# Einstein ratio and quantum capacitance of a carrier sheet

**Conventions.** The carriers are electrons of charge $-q$ with $q>0$. The sheet density $n$ counts electrons per area, and $J$ is the sheet current density, a current per width. The electrostatic potential at the sheet is $\phi$, and the field along the sheet is $\mathcal E=-d\phi/dx$. The bottom of the lowest subband is $E_1=E_{10}-q\phi$ with constant $E_{10}$. The local electrochemical potential of the electrons is $E_F$; in equilibrium it is uniform. The reduced Fermi energy is

$$\eta=\frac{E_F-E_1}{k_BT}.$$

The quantum capacitance per area is defined at fixed temperature by

$$C_q=q^2\left(\frac{\partial n}{\partial E_F}\right)_{E_1}.$$

Mobility $\mu$ and diffusivity $D$ are positive. The temperature is uniform throughout.

## Problem 1. Density of one subband

Electrons move freely in the plane with isotropic effective mass $m$, in $g_v$ equivalent valleys and two spin states. Their energy is $E_1+\varepsilon$ with $\varepsilon=\hbar^2k^2/2m$.

(a) Find the density of states $g$ per area and energy.

(b) Find $n$ as a function of $\eta$.

### Solution

(a) Periodic boundary conditions give one orbital state per area $(2\pi)^2$ of wave-vector space, for unit area of the sheet. Spin and valleys multiply this by $2g_v$. The states with kinetic energy below $\varepsilon$ fill a disc of area $\pi k^2=2\pi m\varepsilon/\hbar^2$. Their number per sheet area is therefore

$$N(\varepsilon)=\frac{2g_v}{4\pi^2}\,\frac{2\pi m\varepsilon}{\hbar^2}=\frac{g_vm}{\pi\hbar^2}\,\varepsilon .$$

The derivative with respect to $\varepsilon$ is a constant:

$$g=\frac{g_vm}{\pi\hbar^2}.$$

(b) Each state is occupied with the Fermi–Dirac probability. With $x=\varepsilon/k_BT$,

$$n=g\,k_BT\int_0^\infty\frac{dx}{1+e^{x-\eta}} .$$

An antiderivative of the integrand is $-\ln(1+e^{\eta-x})$. It vanishes at the upper limit and equals $-\ln(1+e^\eta)$ at the lower one, so

$$n=g\,k_BT\,\ln(1+e^\eta).$$

## Problem 2. Quantum capacitance

(a) Find $C_q$ for the subband of Problem 1.

(b) Express it through the reduced density $\nu=n/(g\,k_BT)$.

(c) Show that $C_q$ also gives the change of $qn$ with the potential $\phi$ when $E_F$ is held fixed.

### Solution

(a) At fixed $E_1$ and $T$, $\partial\eta/\partial E_F=1/k_BT$. Hence

$$C_q=q^2g\,\frac{d}{d\eta}\ln(1+e^\eta)=\frac{q^2g}{1+e^{-\eta}} .$$

The denominator exceeds 1, so $C_q$ lies between zero and $q^2g$. It tends to $q^2g$ as $\eta\to\infty$.

(b) Problem 1 gives $\nu=\ln(1+e^\eta)$, and therefore $e^\eta=e^\nu-1$. Then

$$\frac1{1+e^{-\eta}}=\frac{e^\eta}{1+e^\eta}=\frac{e^\nu-1}{e^\nu}=1-e^{-\nu},\qquad C_q=q^2g\,(1-e^{-\nu}).$$

(c) The density depends on $E_F$ and $E_1$ through the difference $E_F-E_1=E_F-E_{10}+q\phi$. A change $d\phi$ at fixed $E_F$ thus acts like a change $q\,d\phi$ of $E_F$ at fixed $E_1$:

$$q\left(\frac{\partial n}{\partial\phi}\right)_{E_F}=q\cdot q\,\frac{\partial n}{\partial E_F}=C_q .$$

## Problem 3. The ratio from vanishing current

The potential varies along $x$ so slowly that the density at each point is the function $n(E_F-E_1)$ of the local energies. The current is the sum of drift and diffusion,

$$J=qn\mu\,\mathcal E+qD\,\frac{dn}{dx},$$

where $\mu$ and $D$ depend on the local density and on temperature.

(a) Use equilibrium to find $D/\mu$. Do not assume a particular density of states.

(b) Find the current when $E_F$ has a small gradient.

### Solution

(a) In equilibrium $E_F$ is uniform, and the density follows the potential. By Problem 2(c), which uses the dependence on $E_F-E_1$ and no special form of it,

$$\frac{dn}{dx}=\frac{C_q}{q}\,\frac{d\phi}{dx}.$$

Insert this and $\mathcal E=-d\phi/dx$ into the current:

$$J=\left(-qn\mu+D\,C_q\right)\frac{d\phi}{dx}.$$

The equilibrium current is zero at every point, including points with $d\phi/dx\neq0$. The bracket must vanish there, which gives

$$\boxed{\;\frac D\mu=\frac{q\,n}{C_q}\;}$$

The units agree: $qn$ is a charge per area, $C_q$ is a capacitance per area, and the quotient is a voltage.

(b) Now $E_F$ depends on position. To first order in the gradients, $\mu$ and $D$ keep their equilibrium values. The density gradient becomes

$$\frac{dn}{dx}=\frac{C_q}{q^2}\left(\frac{dE_F}{dx}+q\frac{d\phi}{dx}\right).$$

With $D=\mu qn/C_q$, the diffusion current is

$$qD\frac{dn}{dx}=n\mu\left(\frac{dE_F}{dx}+q\frac{d\phi}{dx}\right).$$

Its second part cancels the drift current $-qn\mu\,d\phi/dx$, and what remains is

$$J=n\mu\,\frac{dE_F}{dx}.$$

The gradient of the electrochemical potential drives the current, whichever way it is divided between a field and a density gradient.

## Problem 4. The ratio from the Boltzmann equation

Electrons of the subband in Problem 1 scatter elastically with a relaxation time $\tau(\varepsilon)$. Their distribution $f$ obeys, in the steady state,

$$v_x\frac{\partial f}{\partial x}-\frac{dE_1}{dx}\,\frac1\hbar\frac{\partial f}{\partial k_x}=-\frac{f-f_0}{\tau},$$

where $f_0$ is the Fermi–Dirac function with the local $E_F$ and $E_1$.

(a) Find $\mu$ and $D$ to first order in the gradients, and form their ratio.

(b) Evaluate $D$ as $T\to0$ with $E_F>E_1$.

### Solution

(a) To first order, $f$ may be replaced by $f_0$ on the left. Since $f_0$ depends on $\varepsilon+E_1-E_F$,

$$\frac{\partial f_0}{\partial x}=\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\left(\frac{dE_F}{dx}-\frac{dE_1}{dx}\right),\qquad \frac1\hbar\frac{\partial f_0}{\partial k_x}=v_x\frac{\partial f_0}{\partial\varepsilon}.$$

The two terms with $dE_1/dx$ cancel, and

$$f-f_0=-\tau\,v_x\left(-\frac{\partial f_0}{\partial\varepsilon}\right)\frac{dE_F}{dx}.$$

This deviation is odd in $v_x$, so it leaves the density unchanged. The particle flux is the sum of $v_x(f-f_0)$ over states. On a circle of constant energy the mean of $v_x^2$ is $v^2/2=\varepsilon/m$. The flux is then

$$\Gamma=-K\frac{dE_F}{dx},\qquad K=\frac gm\int_0^\infty\tau(\varepsilon)\,\varepsilon\left(-\frac{\partial f_0}{\partial\varepsilon}\right)d\varepsilon .$$

For uniform density, $dE_F/dx=dE_1/dx=q\mathcal E$, and $\Gamma=-qK\mathcal E$. The drift flux of electrons is $-n\mu\mathcal E$, so $\mu=qK/n$.

For zero field, $dE_F/dx=(dn/dx)/(\partial n/\partial E_F)$. Comparison with $\Gamma=-D\,dn/dx$ gives $D=K/(\partial n/\partial E_F)$.

The ratio no longer contains $K$:

$$\frac D\mu=\frac{n}{q\,\partial n/\partial E_F}=\frac{qn}{C_q}.$$

Within this kinetic model the energy dependence of $\tau$ changes $\mu$ and $D$ by the same factor.

For a constant $\tau$, integration by parts turns the integral in $K$ into $\tau\int_0^\infty f_0\,d\varepsilon=\tau n/g$. Then $K=n\tau/m$ and $\mu=q\tau/m$.

(b) As $T\to0$, $-\partial f_0/\partial\varepsilon$ becomes a delta function at $\varepsilon_F=E_F-E_1$. For $\tau$ continuous there, $K\to g\,\tau(\varepsilon_F)\,\varepsilon_F/m$, while $\partial n/\partial E_F\to g$. With $\varepsilon_F=mv_F^2/2$,

$$D\to\frac{\tau(\varepsilon_F)\,\varepsilon_F}{m}=\frac{v_F^2\,\tau(\varepsilon_F)}2 .$$

## Problem 5. One parabolic subband and its limits

(a) Write $D/\mu$ for the subband of Problem 1 as a function of $\eta$, and as a function of density.

(b) Show that it rises with $\eta$, and find its limiting forms.

(c) Show that it exceeds both $k_BT/q$ and $(E_F-E_1)/q$ at every finite $\eta$.

### Solution

(a) Divide $qn$ from Problem 1 by $C_q$ from Problem 2:

$$\boxed{\;\frac D\mu=\frac{k_BT}{q}\,u(\eta),\qquad u(\eta)=(1+e^{-\eta})\ln(1+e^\eta)\;}$$

In terms of $\nu=n/(g\,k_BT)$ the same ratio is

$$\frac D\mu=\frac{k_BT}{q}\,\frac{\nu}{1-e^{-\nu}} .$$

(b) Differentiation gives

$$\frac{du}{d\eta}=-e^{-\eta}\ln(1+e^\eta)+1 .$$

Since $\ln(1+y)<y$ for $y>0$, the first term is greater than $-1$, and the derivative is positive.

For $\eta\to-\infty$, set $y=e^\eta$ and expand the logarithm:

$$u=\left(1+\frac1y\right)\left(y-\frac{y^2}2+\dots\right)=1+\frac{e^\eta}{2}+\dots$$

The leading term is the nondegenerate Einstein relation $D/\mu=k_BT/q$.

For $\eta\to+\infty$, write $\ln(1+e^\eta)=\eta+\ln(1+e^{-\eta})$. Then

$$u=\eta+(1+\eta)\,e^{-\eta}+\tfrac12e^{-2\eta}+\dots$$

The terms after $\eta$ vanish in the limit. The degenerate sheet therefore has

$$\boxed{\;\frac D\mu\to\frac{E_F-E_1}{q}=\frac{n}{q\,g}\;}$$

At fixed density this limit contains no temperature.

(c) The function $u$ rises from the limit 1, so $u>1$. For $\eta\le0$ this already gives $u>\eta$. For $\eta>0$,

$$u-\eta=\eta\,e^{-\eta}+(1+e^{-\eta})\ln(1+e^{-\eta}),$$

and both terms are positive. Multiplication by $k_BT/q$ proves the claim.

## Problem 6. Reading the ratio from the gate capacitance

A metal gate faces the sheet across a charge-free insulating region of capacitance $C_{ins}$ per area. The sheet is treated as a plane at fixed distance from the gate. There is no field on its far side, and its confinement energy does not change with gate voltage. A contact holds $E_F$ fixed, and the gate work function is constant.

(a) Find the gate capacitance per area $C=d(qn)/dV_G$.

(b) Express $D/\mu$ through $C$.

(c) A capacitance reading has a small relative error $\delta$. Find the resulting relative error of $D/\mu$ at fixed $n$ and $C_{ins}$.

### Solution

(a) The gate carries the charge $+qn$ per area. By Gauss's law its potential lies $qn/C_{ins}$ above that of the sheet. The gate potential equals $V_G$ plus a constant, so

$$E_F-E_1=\text{const}+qV_G-\frac{q^2n}{C_{ins}}.$$

Differentiate with respect to $qn$ and use $d(E_F-E_1)/dn=q^2/C_q$:

$$\frac1C=\frac{dV_G}{d(qn)}=\frac1{C_{ins}}+\frac1{C_q}.$$

(b) Solve for $1/C_q$ and insert it into the result of Problem 3:

$$\frac D\mu=qn\left(\frac1C-\frac1{C_{ins}}\right).$$

The charge itself is the integral of $C$ over gate voltage, taken from the empty sheet to the working point.

(c) At fixed $n$ and $C_{ins}$,

$$\frac{d\ln(D/\mu)}{d\ln C}=-\frac{1/C}{1/C-1/C_{ins}}=-\frac{C_q}{C}=-\left(1+\frac{C_q}{C_{ins}}\right).$$

The relative error of $D/\mu$ is $-(1+C_q/C_{ins})\,\delta$ to first order. A large quantum capacitance makes the subtraction sensitive.

## Problem 7. A silicon-on-insulator film at low temperature

A model silicon-on-insulator film has thickness 5 nm and temperature 4 K. Its sheet density is 2 × 10¹² cm⁻², and its mobility is given as 5000 cm²/(V s). The model has these assumed parameters:

- in-plane mass $m$ equal to 0.2 free-electron masses;
- valley degeneracy $g_v$ equal to 2;
- confinement mass $m_z$ equal to 0.9 free-electron masses;
- a gate insulator of thickness 2 nm and relative permittivity 4.

The film is a hard-wall well with one ladder of subbands, all with the same $m$ and $g_v$. The sheet and gate obey the premises of Problem 6, with the insulator alone forming $C_{ins}$. All results below belong to this model.

(a) Find the Fermi energy above $E_1$, and bound the part played by the second subband.

(b) Find $C_q$, $D/\mu$ and $D$.

(c) Check $D$ with the kinetic result of Problem 4.

(d) Tabulate $D/\mu$ for three lower densities at the same temperature.

(e) Find the gate capacitance and the error factor of Problem 6(c).

### Solution

(a) The density of states is $g=$ 1.67 × 10¹⁴ cm⁻² eV⁻¹, and $k_BT=$ 0.345 meV. The reduced density is $\nu=n/(g\,k_BT)=$ 34.7. With one occupied subband, $\eta=\ln(e^\nu-1)=$ 34.7, and

$E_F-E_1=$ 12.0 meV.

The hard-wall levels are $E_j-E_{bottom}=\pi^2\hbar^2j^2/(2m_zt^2)$, where $t$ is the film thickness. Their first spacing is

$$E_2-E_1=\frac{3\pi^2\hbar^2}{2m_zt^2},$$

which equals 50.1 meV. The Fermi level thus lies below $E_2$. Let $\eta_2=(E_F-E_2)/k_BT$. By $\ln(1+y)<y$, the second subband holds fewer than $g\,k_BT\,e^{\eta_2}$ electrons per area. It adds less than $q^2g\,e^{\eta_2}$ to the quantum capacitance. Here $e^{\eta_2}=$ 8.14 × 10⁻⁴⁹. At fixed total density, admitting this subband lowers $E_F$, so both bounds remain valid. The second subband is dropped below.

(b) Problem 2 gives

$C_q=q^2g(1-e^{-\nu})=$ 0.268 F/m².

The Einstein ratio is then

$D/\mu=qn/C_q=$ 12.0 mV.

The nondegenerate value $k_BT/q$ is 0.345 mV. The degenerate ratio is larger by the factor $u=$ 34.7. Multiplication by the mobility gives

$D=$ 59.8 cm²/s.

Use of $k_BT/q$ in place of $qn/C_q$ would make the diffusivity too small by the same factor $u$.

(c) In the degenerate limit the mobility fixes the relaxation time at the Fermi energy: $\tau=m\mu/q=$ 0.569 ps. The Fermi velocity is $v_F=\sqrt{2(E_F-E_1)/m}=$ 1.45 × 10⁵ m/s. Then $v_F^2\tau/2=$ 59.8 cm²/s, in agreement with (b).

(d) For each density, $\nu=n/(g\,k_BT)$ gives $E_F-E_1=k_BT\ln(e^\nu-1)$. The ratio follows from $D/\mu=(k_BT/q)\,\nu/(1-e^{-\nu})$. The last row repeats the density of part (a).

| $n$ (cm⁻²) | $\nu$ | $(E_F-E_1)/q$ (mV) | $D/\mu$ (mV) |
|---|---|---|---|
| 10¹⁰ | 0.174 | −0.573 | 0.375 |
| 5 × 10¹⁰ | 0.868 | 0.112 | 0.516 |
| 2 × 10¹¹ | 3.47 | 1.19 | 1.24 |
| 2 × 10¹² | 34.7 | 12.0 | 12.0 |

The Fermi level lies below the subband edge in the first row and above it in the others. Down the table, $D/\mu$ moves from near the thermal voltage to the Fermi energy divided by $q$, as the limits in Problem 5 require.

$D/\mu$ is plotted against the sheet density on logarithmic axes, together with its two limiting forms, for the film at 4 K with $m$ equal to 0.2 free-electron masses and $g_v=$ 2. The limiting lines cross at $n=g\,k_BT=$ 5.76 × 10¹⁰ cm⁻², where the full result lies visibly above both. It approaches the thermal voltage toward lower densities and the degenerate line toward higher ones.

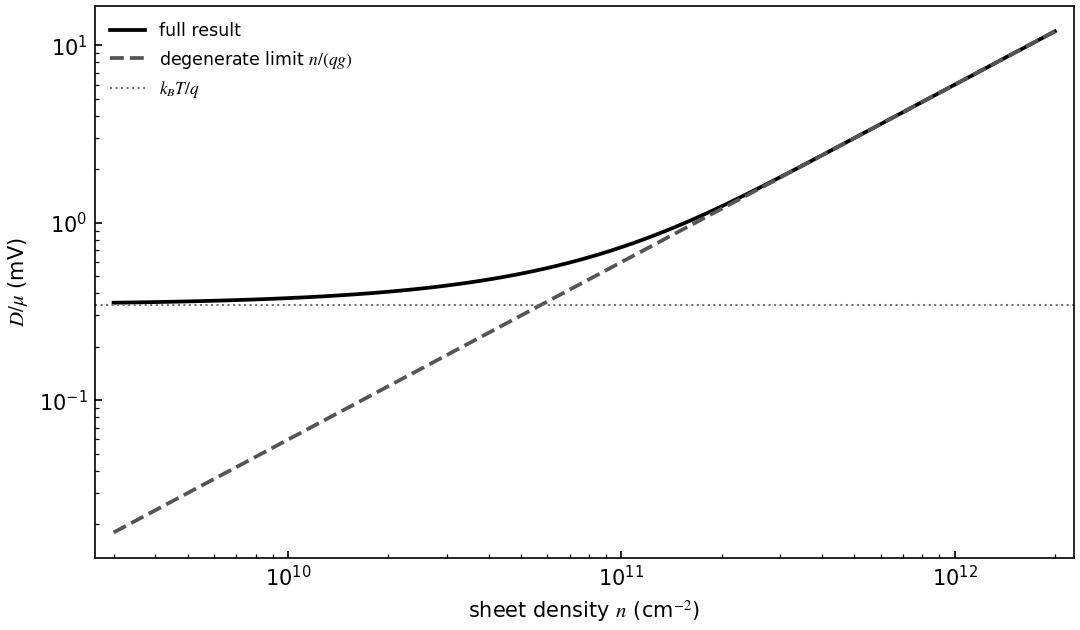

(e) The insulator has $C_{ins}=\epsilon_r\epsilon_0/t_{ins}=$ 0.0177 F/m². In series with $C_q$ this gives

$C=$ 0.0166 F/m².

The error factor is $1+C_q/C_{ins}=$ 16.1. A small relative error in the measured $C$ is multiplied by this number, with reversed sign, when $D/\mu$ is found from the capacitance difference.